# Gaussian implant profile: peak, junction depths and surface truncation

## Problem

Arsenic is implanted at 30 keV into the source and drain regions of p-type silicon. The silicon fills the half-space $x\ge 0$, its surface is the plane $x=0$, and the depth $x$ is measured along the inward normal. The following premises hold throughout.

1. The arsenic concentration depends on $x$ alone.
2. Inside the silicon the concentration is proportional to $\exp[-(x-R_p)^2/(2\Delta R_p^2)]$, with $R_p>0$ and $\Delta R_p>0$. These two parameters belong to the Gaussian drawn on the whole line $-\infty<x<\infty$.
3. The retained dose $Q$ is the number of arsenic atoms per unit area that lie in the silicon. No arsenic is counted at $x<0$.
4. The arsenic atoms stay where they came to rest, and each counts as one donor.
5. The acceptors have the uniform concentration $N_B>0$. A region is called n-type where donors outnumber acceptors and p-type where acceptors outnumber donors. A junction is a depth $x>0$ at which the difference of the two concentrations changes sign.

**Tasks**

- (a) Normalise the Gaussian to $Q$ on the whole line and find its peak. [5 marks]
- (b) Find the positions at which this Gaussian equals $N_B$. [4 marks]
- (c) Find the fraction of the Gaussian that lies outside the surface, and renormalise the profile so that premise 3 is met. [5 marks]
- (d) State how many junctions the silicon contains, and where they are. [5 marks]
- (e) Find the mean depth and the standard deviation of the renormalised profile. [4 marks]
- (f) For the deep junction, find the concentration gradient, the sensitivity to dose, and the dose that lies beyond it. Find the net donor dose above it when it is the sole junction. [4 marks]
- (g) Evaluate the results for a retained dose of 10¹⁵ cm$^{-2}$ and a background of 10¹⁸ cm$^{-3}$. Take as assumed model parameters $R_p=$ 25 nm and $\Delta R_p=$ 9 nm. [3 marks]

**Notation.** The solution writes $\sigma$ for $\Delta R_p$ and $a$ for the ratio $R_p/\sigma$. A tilde marks quantities of the renormalised profile; the same symbols without a tilde belong to the Gaussian on the whole line. The logarithm $\ln$ is natural.

## Solution

### (a) Normalisation and peak

The constant in front of the Gaussian follows from the integral

$$J=\int_{-\infty}^{\infty}e^{-t^2/2}\,dt .$$

Its square is a double integral over the plane. The integrand is positive, so the double integral may be taken in polar coordinates $(r,\varphi)$:

$$J^2=\int_0^{2\pi}d\varphi\int_0^\infty r\,e^{-r^2/2}\,dr=2\pi\left[-e^{-r^2/2}\right]_0^\infty=2\pi .$$

Since $J$ is positive, $J=\sqrt{2\pi}$.

Now write the Gaussian as $N(x)=C\exp[-(x-R_p)^2/(2\sigma^2)]$ and substitute $x=R_p+\sigma t$, so that $dx=\sigma\,dt$. The requirement that the whole-line integral equal $Q$ reads

$$Q=\int_{-\infty}^{\infty}N(x)\,dx=C\sigma J=C\sigma\sqrt{2\pi}.$$

This fixes $C$ and gives

$$N(x)=\frac{Q}{\sqrt{2\pi}\,\sigma}\exp\left[-\frac{(x-R_p)^2}{2\sigma^2}\right].$$

The meaning of the two parameters follows from the same substitution. The integral of $t\,e^{-t^2/2}$ over the whole line vanishes because the integrand is odd, so the mean of $x$ is $R_p$. Integration by parts gives

$$\int_{-\infty}^{\infty}t^2e^{-t^2/2}\,dt=\left[-t\,e^{-t^2/2}\right]_{-\infty}^{\infty}+J=J,$$

so the variance of $x$ is $\sigma^2$. On the whole line, $R_p$ is therefore the mean and $\sigma$ the standard deviation.

For the peak, differentiate:

$$\frac{dN}{dx}=-\frac{x-R_p}{\sigma^2}\,N(x).$$

Because $N(x)$ is positive, the derivative is positive for $x<R_p$, zero at $x=R_p$ and negative for $x>R_p$. The Gaussian thus has a single maximum, at $x=R_p$, of height

$$N_p=N(R_p)=\frac{Q}{\sqrt{2\pi}\,\sigma}.$$

The numerical coefficient of $Q/\sigma$ is $1/\sqrt{2\pi}\approx$ 0.399. The peak is proportional to the dose and inversely proportional to the width.

### (b) Crossings with the background

Setting $N(x)=N_B$ and dividing by $N_p$ gives

$$\exp\left[-\frac{(x-R_p)^2}{2\sigma^2}\right]=\frac{N_B}{N_p}.$$

Both sides are positive, so the logarithm may be taken:

$$(x-R_p)^2=2\sigma^2\ln\frac{N_p}{N_B}.$$

The left side cannot be negative. A real solution therefore requires $N_B\le N_p$, and then

$$x_\pm=R_p\pm\sigma s,\qquad s=\sqrt{2\ln\frac{N_p}{N_B}} .$$

For $N_B=N_p$ the two solutions merge at $R_p$. For $N_B<N_p$ they are distinct. Since the logarithm is an increasing function, the same steps applied to the inequality $N(x)>N_B$ give $|x-R_p|<\sigma s$. The Gaussian exceeds the background between the two crossings and lies below it outside them.

These are crossings on the whole line. The value of $x_-$ is negative when $\sigma s>R_p$, and such a point does not lie in the silicon. Part (d) sorts out which crossings are junctions.

### (c) Fraction outside the surface and renormalisation

The fraction of the whole-line Gaussian at $x<0$ is

$$f=\frac1Q\int_{-\infty}^{0}N(x)\,dx .$$

With $x=R_p+\sigma t$, the upper limit $x=0$ becomes $t=-a$:

$$f=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{-a}e^{-t^2/2}\,dt .$$

The substitution $t=-\sqrt2\,v$ turns the exponent into $-v^2$ and the range into $a/\sqrt2<v<\infty$. The factor $\sqrt2$ from $dt$ cancels against the one in the denominator:

$$f=\frac{1}{\sqrt\pi}\int_{a/\sqrt2}^{\infty}e^{-v^2}\,dv .$$

The complementary error function is defined by $\operatorname{erfc}(y)=(2/\sqrt\pi)\int_y^\infty e^{-v^2}dv$. Hence

$$f=\frac12\operatorname{erfc}\left(\frac{R_p}{\sqrt2\,\Delta R_p}\right).$$

The fraction depends on the ratio $a$ alone. Since $\operatorname{erfc}(0)=1$ and the function decreases towards zero, $a>0$ implies $0<f<1/2$.

The part of $N(x)$ inside the silicon integrates to $(1-f)Q$, which is less than $Q$. Premise 3 demands the value $Q$, while premise 2 fixes the shape. The one remaining freedom is a constant factor $k$, and $k(1-f)Q=Q$ gives $k=1/(1-f)$. The profile in the silicon is therefore

$$\tilde N(x)=\frac{1}{1-f}\,\frac{Q}{\sqrt{2\pi}\,\sigma}\exp\left[-\frac{(x-R_p)^2}{2\sigma^2}\right]\quad(x\ge0),$$

with $\tilde N(x)=0$ for $x<0$.

A constant factor leaves the position of the maximum unchanged. Since $R_p>0$, the maximum lies inside the silicon, and its height is

$$\tilde N_p=\frac{N_p}{1-f}=\frac{Q}{\sqrt{2\pi}\,\sigma\,(1-f)} .$$

The dose convention matters here. Suppose that a dose $Q_{\rm in}$ is instead defined as the integral of the Gaussian over the whole line, and that the part at $x<0$ is counted as lost. The retained dose is then $Q=(1-f)Q_{\rm in}$. Inserting this into $\tilde N(x)$ cancels the factor $1-f$ and leaves the amplitude $Q_{\rm in}/(\sqrt{2\pi}\,\sigma)$. The correction is thus applied once: either to the amplitude, when the retained dose is known, or to the dose, when the whole-line integral is known.

### (d) Junctions in the silicon

The algebra of part (b) applies to $\tilde N(x)$ with $N_p$ replaced by $\tilde N_p$. For $N_B<\tilde N_p$ the crossings lie at

$$\tilde x_\pm=R_p\pm\sigma\tilde s,\qquad \tilde s=\sqrt{2\ln\frac{\tilde N_p}{N_B}} .$$

The deep crossing $\tilde x_+$ is larger than $R_p$ and hence lies in the silicon. The shallow crossing $\tilde x_-$ is positive if and only if $\tilde s<a$. Squaring both positive sides gives $2\ln(\tilde N_p/N_B)<a^2$, which is equivalent to

$$\tilde N_p\,e^{-a^2/2}<N_B .$$

The left side is the surface concentration $\tilde N(0)$. The shallow crossing is therefore a junction exactly when the arsenic concentration at the surface is below the background. The complete list is as follows.

| Condition | Junctions at $x>0$ | Type, from the surface down |
|---|---|---|
| $N_B\ge\tilde N_p$ | none | no n-type region |
| $\tilde N(0)<N_B<\tilde N_p$ | $\tilde x_-$ and $\tilde x_+$ | p, n, p |
| $N_B\le\tilde N(0)$ | $\tilde x_+$ | n, p |

In the first row, equality makes the profile touch the background at $R_p$ without a change of sign. In the last row, equality puts $\tilde x_-$ at the surface itself, which is not a depth $x>0$.

The effect of the renormalisation on the deep junction can be written in closed form. Let $\lambda=-\ln(1-f)$, which is positive. From $\tilde N_p=N_p/(1-f)$ it follows that $\tilde s^2=s^2+2\lambda$ for $N_B\le N_p$. Factorising $\tilde s^2-s^2=(\tilde s-s)(\tilde s+s)$ gives

$$\tilde x_+-x_+=\sigma(\tilde s-s)=\frac{2\lambda\sigma}{\tilde s+s}.$$

The shift is positive: the renormalised profile has the deeper junction. For $N_B<N_p$, the inequality $\tilde s>s$ also bounds the shift from above by $\lambda\sigma/s$.

### (e) Mean depth and standard deviation

In the variable $t=(x-R_p)/\sigma$, the retained atoms have the normalised distribution

$$p(t)=\frac{e^{-t^2/2}}{\sqrt{2\pi}\,(1-f)}\qquad(t\ge-a).$$

An antiderivative of $t\,e^{-t^2/2}$ is $-e^{-t^2/2}$. The mean of $t$ is therefore

$$\langle t\rangle=\frac{e^{-a^2/2}}{\sqrt{2\pi}\,(1-f)}\equiv\rho .$$

For the mean square, integrate by parts:

$$\int_{-a}^{\infty}t^2e^{-t^2/2}\,dt=\left[-t\,e^{-t^2/2}\right]_{-a}^{\infty}+\int_{-a}^{\infty}e^{-t^2/2}\,dt=-a\,e^{-a^2/2}+\sqrt{2\pi}\,(1-f).$$

Division by $\sqrt{2\pi}\,(1-f)$ gives $\langle t^2\rangle=1-a\rho$. Transforming back to depth yields the mean $\bar x$ and the standard deviation $\sigma_x$ of the retained atoms:

$$\bar x=R_p+\sigma\rho,\qquad \sigma_x=\sigma\sqrt{1-a\rho-\rho^2}.$$

Since $a$ and $\rho$ are positive, $\bar x>R_p$ and $\sigma_x<\sigma$. After truncation $R_p$ is still the depth of the peak, but it is no longer the mean depth. Comparison with part (d) shows that $\rho=\sigma\tilde N(0)/Q$, so the displacement of the mean is $\sigma^2\tilde N(0)/Q$. It is proportional to the surface concentration at fixed $\sigma$ and $Q$.

### (f) Properties of the deep junction

Let $N_B<\tilde N_p$. The derivative found in part (a) holds for $\tilde N$ as well, because the two profiles differ by a constant factor in the silicon. At the deep junction $x-R_p=\sigma\tilde s$ and $\tilde N=N_B$, so

$$\left.\frac{d\tilde N}{dx}\right|_{\tilde x_+}=-\frac{\tilde s\,N_B}{\sigma}.$$

For the sensitivity to dose, keep $R_p$, $\sigma$ and $N_B$ fixed. Then $f$ is fixed, and $\tilde N_p$ is proportional to $Q$. Differentiating $\tilde s^2=2\ln(\tilde N_p/N_B)$ with respect to $\ln Q$ gives $2\tilde s\,\partial\tilde s/\partial\ln Q=2$. Hence

$$\frac{\partial\tilde x_+}{\partial\ln Q}=\frac{\sigma}{\tilde s}.$$

The fraction of the retained dose beyond the deep junction is the integral of $p(t)$ from $\tilde s$ to infinity. The substitution $t=\sqrt2\,v$ turns it into

$$g=\frac{1}{2(1-f)}\operatorname{erfc}\left(\frac{\tilde s}{\sqrt2}\right).$$

When $\tilde x_+$ is the sole junction, the n-type region extends from the surface to $\tilde x_+$. It holds $(1-g)Q$ donors and $N_B\tilde x_+$ acceptors per unit area, so its net donor dose is

$$Q_{\rm net}=(1-g)\,Q-N_B\,\tilde x_+ .$$

### (g) Numerical illustration

The implant energy of 30 keV enters through the two assumed parameters $R_p$ and $\Delta R_p$. The numbers below are therefore results of the model.

**Surface fraction.** The ratio is $a=R_p/\Delta R_p=$ 2.778. The fraction outside the surface is $f=$ 0.00274, and the amplitude factor is $1/(1-f)=$ 1.0027.

**Peak.** The whole-line formula gives $N_p=$ 4.433 × 10²⁰ cm$^{-3}$. Renormalisation raises this to $\tilde N_p=$ 4.445 × 10²⁰ cm$^{-3}$.

**Number of junctions.** The surface concentration is $\tilde N(0)=$ 9.38 × 10¹⁸ cm$^{-3}$. This exceeds the background, so the last row of the table in part (d) applies: the silicon contains one junction. The formula for the shallow crossing gives $\tilde x_-=$ −6.43 nm, which is negative and confirms that this crossing lies outside the silicon.

**Junction depth.** With $\tilde s=$ 3.492, the junction lies at

$$\tilde x_+=R_p+\Delta R_p\,\tilde s ,$$

which equals 56.4 nm. The renormalisation accounts for 0.00706 nm of this depth.

The renormalised arsenic profile $\tilde N(x)$ is compared with the uniform acceptor background $N_B=$ 10¹⁸ cm$^{-3}$ on a logarithmic scale, for $Q=$ 10¹⁵ cm$^{-2}$, $R_p=$ 25 nm and $\Delta R_p=$ 9 nm. The arsenic lies above the background already at the surface, so the two concentrations cross only once in the silicon, on the deep side of the peak at $\tilde x_+$.

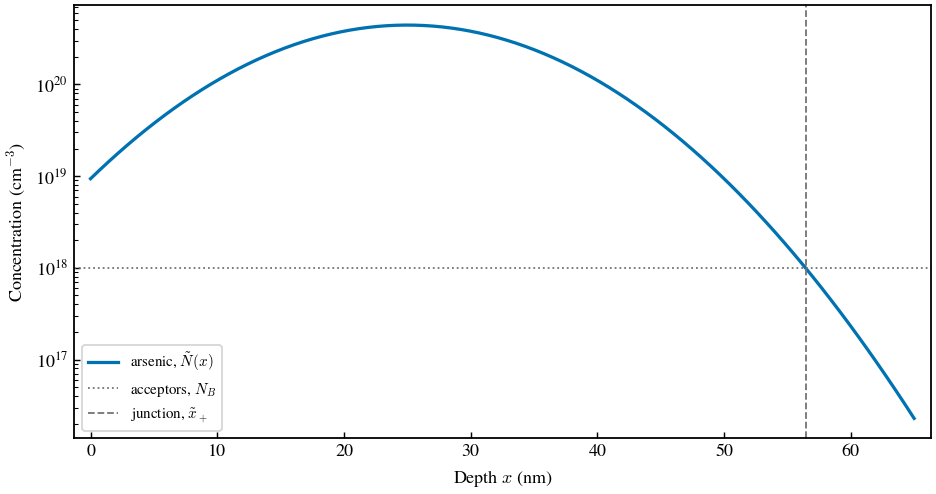

The remaining results are collected here.

| Quantity | Value |
|---|---|
| Mean depth $\bar x$ | 25.08 nm |
| Standard deviation $\sigma_x$ | 8.89 nm |
| Gradient $d\tilde N/dx$ at the junction | −3.88 × 10²⁴ cm$^{-4}$ |
| Sensitivity $\partial\tilde x_+/\partial\ln Q$ | 2.58 nm |
| Fraction $g$ of the dose beyond the junction | 2.40 × 10⁻⁴ |
| Net donor dose $Q_{\rm net}$ | 9.941 × 10¹⁴ cm$^{-2}$ |

With the other inputs unchanged, a second junction near the surface would require a background above $\tilde N(0)$ and below $\tilde N_p$, that is, between 9.38 × 10¹⁸ cm$^{-3}$ and 4.445 × 10²⁰ cm$^{-3}$.

**Answer.** The implant has its peak of 4.445 × 10²⁰ cm$^{-3}$ at a depth of 25 nm and forms a single junction at 56.4 nm.